# The Kahn–Uhlenbeck quantum cluster expansion

The cluster expansion writes the pressure and the density of a quantum gas as power series in the fugacity. The coefficient of order $l$ is fixed by the partition functions of at most $l$ particles. Eliminating the fugacity gives the virial series, so the second and third virial coefficients follow from the two-body and three-body problems.

## Premises and conventions

**P1 (system).** The gas consists of identical nonrelativistic particles of mass $m$ in a periodic cube of side $L$ and volume $V=L^3$. Each particle has $g$ internal states of equal energy. The $N$-particle Hamiltonian $H_N$ is the kinetic energy plus an interaction that is invariant under translations and under permutations of the particles. For one particle $H_1=p^2/2m$, which fixes the zero of energy. We set $\eta=+1$ for bosons and $\eta=-1$ for fermions.

**P2 (ensemble).** The gas is in grand canonical equilibrium at temperature $T$, with the same chemical potential $\mu$ for all internal states. The inverse temperature, the fugacity and the thermal wavelength are

$$\beta=\frac{1}{k_BT},\qquad z=e^{\beta\mu},\qquad \lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}}.$$

Let $Q_N$ be the trace of $e^{-\beta H_N}$ over the symmetric (boson) or antisymmetric (fermion) states, with $Q_0=1$. The grand partition function, the pressure and the number density are

$$\Xi=\sum_{N=0}^\infty Q_Nz^N,\qquad \beta P=\lim_{V\to\infty}\frac{\ln\Xi}{V},\qquad n=\lim_{V\to\infty}\frac{z}{V}\frac{\partial\ln\Xi}{\partial z}. \tag{1}$$

The density $n$ counts the particles in all internal states together. Two further premises, P3 on clustering and P4 on convergence, are stated in Step 4, after the functions they concern have been defined.

## Step 1. One particle

The allowed wave vectors have components $2\pi j/L$ with integer $j$, and the Boltzmann factor of a plane wave is $e^{-\beta\hbar^2k^2/2m}=e^{-\lambda^2k^2/4\pi}$. The sum over states factorizes into the three directions, and Poisson's summation formula transforms each factor:

$$Q_1=g\left[\sum_{j=-\infty}^{\infty}e^{-\pi j^2\lambda^2/L^2}\right]^3=\frac{gV}{\lambda^3}\left[\sum_{j=-\infty}^{\infty}e^{-\pi j^2L^2/\lambda^2}\right]^3.$$

As $L/\lambda\to\infty$ the last bracket tends to its $j=0$ term, which is 1. Hence

$$\lim_{V\to\infty}\frac{Q_1}{V}=\frac{g}{\lambda^3}. \tag{2}$$

From here on the label $i$ stands for the position and internal state $(\mathbf r_i,\sigma_i)$ of a particle, and $\int di$ means $\sum_{\sigma_i}\int d^3r_i$. In infinite space the one-particle matrix element is a Gaussian Fourier integral, with $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$:

$$K(1,2)=\langle 1|e^{-\beta H_1}|2\rangle=\delta_{\sigma_1\sigma_2}\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r_{12}-\lambda^2k^2/4\pi}=\frac{\delta_{\sigma_1\sigma_2}}{\lambda^3}\,e^{-\pi r_{12}^2/\lambda^2}. \tag{3}$$

## Step 2. The partition function as a configuration integral

The projector onto the states of the correct symmetry is $(1/N!)\sum_\tau\eta^{|\tau|}\hat\tau$. The sum runs over the $N!$ permutations $\tau$, the operator $\hat\tau$ permutes the particles, and $|\tau|$ is 0 for an even and 1 for an odd permutation. With this projector inserted, the trace can be taken over unsymmetrized product states $|1,\dots,N\rangle$:

$$Q_N=\frac{1}{N!}\int d1\cdots dN\;W_N(1,\dots,N), \tag{4}$$

$$W_N(1,\dots,N)=\sum_\tau\eta^{|\tau|}\,\langle\tau(1),\dots,\tau(N)|e^{-\beta H_N}|1,\dots,N\rangle. \tag{5}$$

The function $W_N$ contains both the interaction and the exchange statistics. It is symmetric in its arguments: $H_N$ commutes with permutations, and relabelling the particles replaces each $\tau$ by a conjugate permutation of the same parity. For a set $S$ of labels we write $W(S)$ for the function with those arguments.

## Step 3. Cluster functions

A partition of a set is a division into nonempty, disjoint blocks. We define the cluster functions $U_l$, also called Ursell functions, by requiring for every set $S$ that

$$W(S)=\sum_{\text{partitions of }S}\;\prod_{\text{blocks }C}U(C). \tag{6}$$

For one, two and three particles this reads

$$W_1(1)=U_1(1),\qquad W_2(1,2)=U_1(1)U_1(2)+U_2(1,2),$$

$$\begin{aligned}W_3(1,2,3)={}&U_1(1)U_1(2)U_1(3)+U_2(1,2)U_1(3)+U_2(1,3)U_1(2)\\&+U_2(2,3)U_1(1)+U_3(1,2,3).\end{aligned}$$

In the equation for $W_N$ the function $U_N$ occurs once, with coefficient 1, and all other terms contain cluster functions of fewer particles. Equation (6) therefore determines the $U_l$ uniquely by recursion, and they inherit the symmetry of the $W_N$. Solving for the first two nontrivial ones gives

$$U_2(1,2)=W_2(1,2)-W_1(1)W_1(2),$$

$$\begin{aligned}U_3(1,2,3)={}&W_3(1,2,3)-W_2(1,2)W_1(3)-W_2(1,3)W_1(2)\\&-W_2(2,3)W_1(1)+2W_1(1)W_1(2)W_1(3).\end{aligned}$$

The cluster coefficients at finite volume are the dimensionless integrals

$$b_l(V)=\frac{1}{l!\,Q_1}\int d1\cdots dl\;U_l(1,\dots,l). \tag{7}$$

Since $U_1=W_1$ integrates to $Q_1$, this normalization makes $b_1=1$.

## Step 4. The cluster coefficients become independent of volume

**P3 (clustering).** In infinite space each $W_N$ is bounded, and it factorizes when its arguments are split into two groups $A$ and $A'$ that are moved far apart:

$$W(A\cup A')-W(A)\,W(A')\to0.$$

The factorization is fast enough that each $U_l$ is absolutely integrable over its $l-1$ relative positions, and the corresponding integral in the periodic cube tends to this integral as $L\to\infty$.

Factorization implies that $U(S)\to0$ whenever $S$ has members in both groups. Call such a set mixed. For a mixed pair, the statement is the formula for $U_2$ combined with P3. Now suppose that it holds for all mixed sets smaller than $S$, and sort the partitions in Eq. (6) into three classes:

1. The partition with the single block $S$ contributes $U(S)$.
2. A partition with a smaller mixed block contributes a product that tends to zero, because that block's factor vanishes by the induction hypothesis and the other factors are bounded.
3. A partition without a mixed block is a partition of $S\cap A$ together with a partition of $S\cap A'$. By Eq. (6), these terms sum to $W(S\cap A)\,W(S\cap A')$.

By P3 the third class accounts for the whole of $W(S)$ in the limit. Thus $U(S)\to0$, which completes the induction.

Translation invariance makes $U_l$ a function of relative positions. In Eq. (7) the integral over $\mathbf r_1$ then gives a factor $V$, and by P3 the remaining integral has a finite limit. The factor $V$ cancels against $Q_1$ by Eq. (2), leaving

$$b_l\equiv\lim_{V\to\infty}b_l(V)=\frac{\lambda^3}{g\,l!}\sum_{\sigma_1,\dots,\sigma_l}\int d^3r_2\cdots d^3r_l\;U_l\Big|_{\mathbf r_1=0}. \tag{8}$$

These limits depend on the temperature, the statistics and the Hamiltonian, and they contain no volume.

**P4 (convergence).** At the given temperature there are constants $M>0$ and $z_0>0$, independent of $V$, such that $|b_l(V)|\le Mz_0^{-l}$ for all $l$ and all sufficiently large $V$. We work at $|z|<z_0$.

## Step 5. Summing the grand partition function

Insert Eq. (6) into Eq. (4). Different blocks share no variables, so the integral of each term is a product of one integral per block. By Eq. (7), a block of size $l$ contributes $l!\,Q_1b_l(V)$.

Let a partition have $\nu_l$ blocks of size $l$, with $\sum_l l\nu_l=N$. To count such partitions, arrange the $N$ labels in a row in all $N!$ ways and cut each row into blocks of the prescribed sizes in a fixed order. Reordering the labels within a block, or permuting blocks of equal size, gives the same partition. The number of distinct partitions is therefore

$$\frac{N!}{\prod_l(l!)^{\nu_l}\,\nu_l!}.$$

The $N!$ cancels the prefactor in Eq. (4), and the powers of $l!$ cancel those from the block integrals:

$$Q_N=\sum_{\{\nu_l\}:\ \sum_l l\nu_l=N}\;\prod_l\frac{[Q_1b_l(V)]^{\nu_l}}{\nu_l!}. \tag{9}$$

Multiply by $z^N=\prod_l z^{l\nu_l}$ and sum over $N$. This removes the constraint, so each $\nu_l$ runs independently from 0 to infinity. By P4 the multiple series converges absolutely and may be rearranged:

$$\Xi=\prod_{l=1}^\infty\sum_{\nu=0}^\infty\frac{[Q_1b_l(V)z^l]^\nu}{\nu!}=\exp\left[Q_1\sum_{l=1}^\infty b_l(V)z^l\right]. \tag{10}$$

P4 also bounds the series in the exponent, and its derivative, by convergent series that do not depend on $V$. The limit $V\to\infty$ in Eq. (1) can thus be taken term by term. With Eq. (2) we obtain the **Kahn–Uhlenbeck cluster expansion**,

$$\boxed{\frac{P}{k_BT}=\frac{g}{\lambda^3}\sum_{l=1}^\infty b_lz^l,\qquad n=\frac{g}{\lambda^3}\sum_{l=1}^\infty l\,b_lz^l.} \tag{11}$$

It holds under P1–P4 for $|z|<z_0$.

## Step 6. The coefficients in terms of few-body partition functions

For $N=2$ and $N=3$, Eq. (9) gives

$$Q_2=Q_1b_2(V)+\tfrac12Q_1^2,\qquad Q_3=Q_1b_3(V)+Q_1^2\,b_2(V)+\tfrac16Q_1^3.$$

The first equation yields $Q_1b_2(V)=Q_2-Q_1^2/2$. Substituting this in the second gives $Q_1b_3(V)=Q_3-Q_1Q_2+Q_1^3/2-Q_1^3/6$. Therefore

$$\boxed{b_2=\lim_{V\to\infty}\frac{Q_2-\tfrac12Q_1^2}{Q_1},\qquad b_3=\lim_{V\to\infty}\frac{Q_3-Q_1Q_2+\tfrac13Q_1^3}{Q_1}.} \tag{12}$$

The separate terms in $b_2$ grow as $V$, and those in $b_3$ as $V^2$. Step 4 shows that the growing parts cancel, so the combination must be formed before the limit is taken. At any order, Eq. (9) contains $b_N(V)$ once, in the term $Q_1b_N(V)$. By recursion, $b_l$ is determined by $Q_1,\dots,Q_l$.

## Step 7. Eliminating the fugacity

We define the virial coefficients and the degeneracy parameter by

$$\frac{P}{k_BT}=n+B_2n^2+B_3n^3+\cdots,\qquad x=\frac{n\lambda^3}{g}.$$

The density series in Eq. (11) becomes $x=z+2b_2z^2+3b_3z^3+\cdots$. This function of $z$ is analytic and has derivative 1 at the origin. By the inverse function theorem it has an analytic inverse in a neighbourhood of $x=0$, which we write as $z=x+c_2x^2+c_3x^3+\cdots$. Substitution gives

$$x=x+(c_2+2b_2)\,x^2+(c_3+4b_2c_2+3b_3)\,x^3+\cdots.$$

The coefficients of $x^2$ and $x^3$ must vanish. Hence $c_2=-2b_2$ and $c_3=8b_2^2-3b_3$, that is,

$$z=x-2b_2x^2+(8b_2^2-3b_3)\,x^3+O(x^4). \tag{13}$$

Inserting the inverse series into the pressure series, we find

$$\begin{aligned}\frac{\beta P\lambda^3}{g}&=x+(c_2+b_2)\,x^2+(c_3+2b_2c_2+b_3)\,x^3+O(x^4)\\&=x-b_2x^2+(4b_2^2-2b_3)\,x^3+O(x^4).\end{aligned}$$

Restoring $x=n\lambda^3/g$ and comparing powers of $n$ gives

$$\boxed{B_2=-b_2\,\frac{\lambda^3}{g},\qquad B_3=(4b_2^2-2b_3)\,\frac{\lambda^6}{g^2}.} \tag{14}$$

## Step 8. Free bosons and fermions

Without interaction, $e^{-\beta H_N}$ is a product of one-particle operators, and Eq. (5) becomes

$$W_N=\sum_\tau\eta^{|\tau|}\prod_{i=1}^NK(\tau(i),i).$$

Every permutation decomposes uniquely into disjoint cycles. Choosing a permutation is thus the same as choosing a partition of the labels and a cyclic order on each block. A block of size $l$ has $(l-1)!$ cyclic orders, each with the sign factor $\eta^{l-1}$. The sum for $W_N$ then has the form of Eq. (6), and the uniqueness of the cluster functions gives

$$U_l=\eta^{l-1}\sum_{\text{cyclic orders}}K(i_1,i_2)\,K(i_2,i_3)\cdots K(i_l,i_1).$$

By completeness of the one-particle states, each closed chain integrates to $\mathrm{Tr}\,e^{-l\beta H_1}=Q_1(l\beta)$, the one-particle partition function at temperature $T/l$. Marking free-gas values by a superscript $(0)$, we get from Eq. (7)

$$b_l^{(0)}(V)=\frac{\eta^{l-1}}{l}\,\frac{Q_1(l\beta)}{Q_1(\beta)}. \tag{15}$$

Replacing $\beta$ by $l\beta$ multiplies $\lambda$ by $\sqrt l$. By Eq. (2) the ratio of partition functions tends to $l^{-3/2}$, so

$$\boxed{b_l^{(0)}=l^{-5/2}\ \ \text{(bosons)},\qquad b_l^{(0)}=(-1)^{l+1}\,l^{-5/2}\ \ \text{(fermions)}.} \tag{16}$$

Here P3 and P4 can be verified. A permutation that mixes two distant groups contains a factor $K$ linking them, which decays as the Gaussian in Eq. (3). This gives factorization and integrability. The one-particle energies are nonnegative, so $Q_1(l\beta)\le Q_1(\beta)$ and $|b_l^{(0)}(V)|\le1/l$. Thus P4 holds with $M=z_0=1$.

Equation (14) now yields

$$B_2^{(0)}=-\frac{\eta}{2^{5/2}}\,\frac{\lambda^3}{g},\qquad B_3^{(0)}=\left(\frac18-\frac{2}{3^{5/2}}\right)\frac{\lambda^6}{g^2}. \tag{17}$$

At order $n^2$, exchange lowers the pressure of bosons and raises that of fermions. The third coefficient is the same for both statistics, and it is negative because $3^{5/2}<16$.

## Step 9. Two fermion components with a weak interaction

Take fermions with $g=2$ and internal states $\uparrow$ and $\downarrow$. As a model interaction $\Phi$, let each pair in unlike states interact through a bounded potential $u(r)$ of finite range, and let pairs in like states have no interaction. We define its strength $\gamma$ and the length $a$, the scattering length in the Born approximation, by

$$\gamma=\int u(r)\,d^3r=\frac{4\pi\hbar^2a}{m},\qquad\text{so that}\qquad\beta\gamma=2a\lambda^2.$$

We assume P3 and P4 for this model. Each quantity is expanded to first order in $u$ at finite volume, and then $V\to\infty$ is taken. A prefix $\delta$ denotes the first-order change.

By the cyclic property of the trace, $\delta Q_N=-\beta\,\mathrm{Tr}\,(e^{-\beta H_N^{(0)}}\Phi)$. The Hamiltonian conserves $N_\uparrow$ and $N_\downarrow$, so the trace splits into sectors. Without interaction, a sector has the partition function $q_{N_\uparrow}q_{N_\downarrow}$, where $q_N$ belongs to $N$ free fermions of one component. The two components are then independent, with uniform mean densities $N_\uparrow/V$ and $N_\downarrow/V$. The mean of $\Phi$ in the sector is therefore $\gamma N_\uparrow N_\downarrow/V$, and

$$\delta Q_N=-\frac{\beta\gamma}{V}\sum_{N_\uparrow+N_\downarrow=N}N_\uparrow N_\downarrow\,q_{N_\uparrow}q_{N_\downarrow}. \tag{18}$$

Write $q=q_1$, so that $Q_1=2q$. Equation (15) does not depend on $g$, and Step 6 applied to one component gives $q_2=q^2/2+q\,b_2^{(0)}(V)$. The sector $(1,1)$ contributes to $\delta Q_2$, and the sectors $(2,1)$ and $(1,2)$ contribute equally to $\delta Q_3$:

$$\delta Q_2=-\frac{\beta\gamma}{V}\,q^2,\qquad\delta Q_3=-\frac{4\beta\gamma}{V}\,q\,q_2=-\frac{\beta\gamma}{V}\left[2q^3+4q^2\,b_2^{(0)}(V)\right].$$

The one-particle function $Q_1$ is unchanged, so Eq. (12) requires $\delta Q_2/Q_1$ and $(\delta Q_3-Q_1\delta Q_2)/Q_1$. In the second combination the terms in $q^3$ cancel, which removes the part that grows with the volume. With $q/V\to\lambda^{-3}$ and $b_2^{(0)}=-2^{-5/2}$,

$$\delta b_2=-\frac{\beta\gamma}{2\lambda^3}=-\frac{a}{\lambda},\qquad\delta b_3=-\frac{2\beta\gamma}{\lambda^3}\,b_2^{(0)}=\frac{a}{\sqrt2\,\lambda}. \tag{19}$$

Linearizing Eq. (14) gives

$$\delta B_2=\frac{a\lambda^2}{2},\qquad\delta B_3=\left(8b_2^{(0)}\delta b_2-2\,\delta b_3\right)\frac{\lambda^6}{4}=\left(\sqrt2-\sqrt2\right)\frac{a\lambda^5}{4}=0. \tag{20}$$

The canonical ensemble confirms both results. At $N_\uparrow=N_\downarrow=N/2$ the first-order change of the free energy is the mean of $\Phi$, namely $\delta F=\tfrac14\gamma N^2/V$. Then $\delta P=-\partial\,\delta F/\partial V=\tfrac14\gamma n^2$, or $\beta\,\delta P=a\lambda^2n^2/2$. This reproduces $\delta B_2$ and has no term in $n^3$.

## Numerical illustration: two-component ⁶Li at $T=3T_F$

We model the gas as fermions of mass 6.015 amu with $g=2$ and equal populations. The Fermi temperature is defined through the free gas of the same density, by $k_BT_F=\hbar^2k_F^2/2m$ and $n=gk_F^3/6\pi^2$. Then $\lambda^2=4\pi T_F/(k_F^2T)$, and

$$x=\frac{4}{3\sqrt\pi}\left(\frac{T_F}{T}\right)^{3/2}.$$

At $T=3T_F$ this gives $x$ = 0.1448. For a total density of 5.0 × 10¹² cm⁻³, the Fermi temperature is 1.13 × 10⁻⁶ K, the temperature is 3.39 × 10⁻⁶ K and the thermal wavelength is 387 nm.

For the interaction of Step 9 we assume the model parameter $a$ = 10 nm, so that $a/\lambda$ = 0.0258. The last column of the table belongs to this model. It follows from Eqs. (16), (17), (19) and (20), with every entry, including $B_3$, kept to first order in $a$.

| Quantity | Free gas | Model, first order in $a$ |
|---|---|---|
| $b_2$ | -0.1768 | -0.2026 |
| $b_3$ | 0.0642 | 0.0824 |
| $B_2$ (cm³) | 5.12 × 10⁻¹⁵ | 5.87 × 10⁻¹⁵ |
| $B_3$ (cm⁶) | −2.77 × 10⁻³⁰ | −2.77 × 10⁻³⁰ |
| $B_2n$ | 0.02559 | 0.02933 |
| $B_3n^2$ | −6.92 × 10⁻⁵ | −6.92 × 10⁻⁵ |
| $1+B_2n+B_3n^2$ | 1.02552 | 1.02926 |

For the free gas we can measure the effect of stopping at $B_3$ by using Eq. (11) without the inversion of Step 7. Solving the density series, summed through $l=40$, gives $z$ = 0.152358, which lies inside the radius of convergence $z_0=1$. Equation (13) gives 0.152356. The pressure series, summed to the same order, then yields $P/nk_BT$ = 1.0255233, against 1.0255230 from the three-term virial series. The difference, 3.4 × 10⁻⁷, is less than one percent of the magnitude of the $B_3$ term.

How does the error of the truncated virial series depend on the temperature? The figure shows, for the free Fermi gas at fixed density, how far the series with one, two and three terms lies from the value of $P/nk_BT$ given by Eq. (11), summed to the same order as above. Each added term lowers the error over the whole range, and since $x\propto T^{-3/2}$, the three errors fall approximately as $T^{-3/2}$, $T^{-3}$ and $T^{-9/2}$, following the first omitted term in each case.

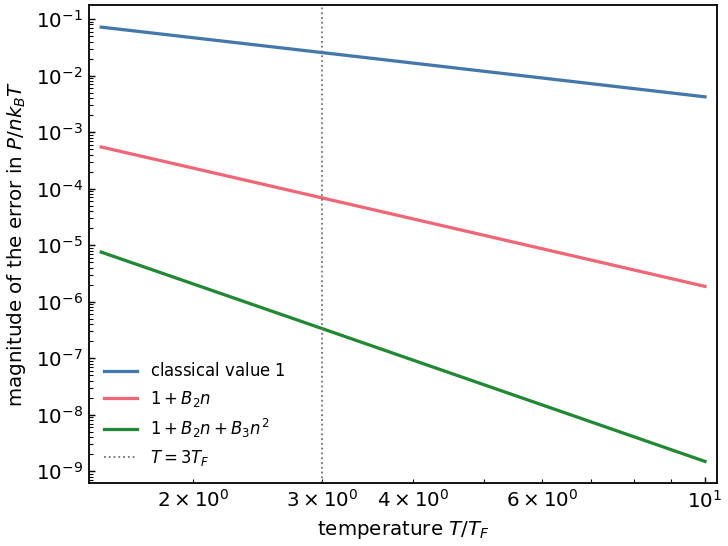

Through third order in the density, exchange thus raises the pressure of the free gas at $T=3T_F$ by 2.55 % above the classical value $nk_BT$. The assumed repulsion adds a further 0.374 % of $nk_BT$ at first order in $a$, which gives the model gas a pressure of 2.41 × 10⁻¹⁰ Pa.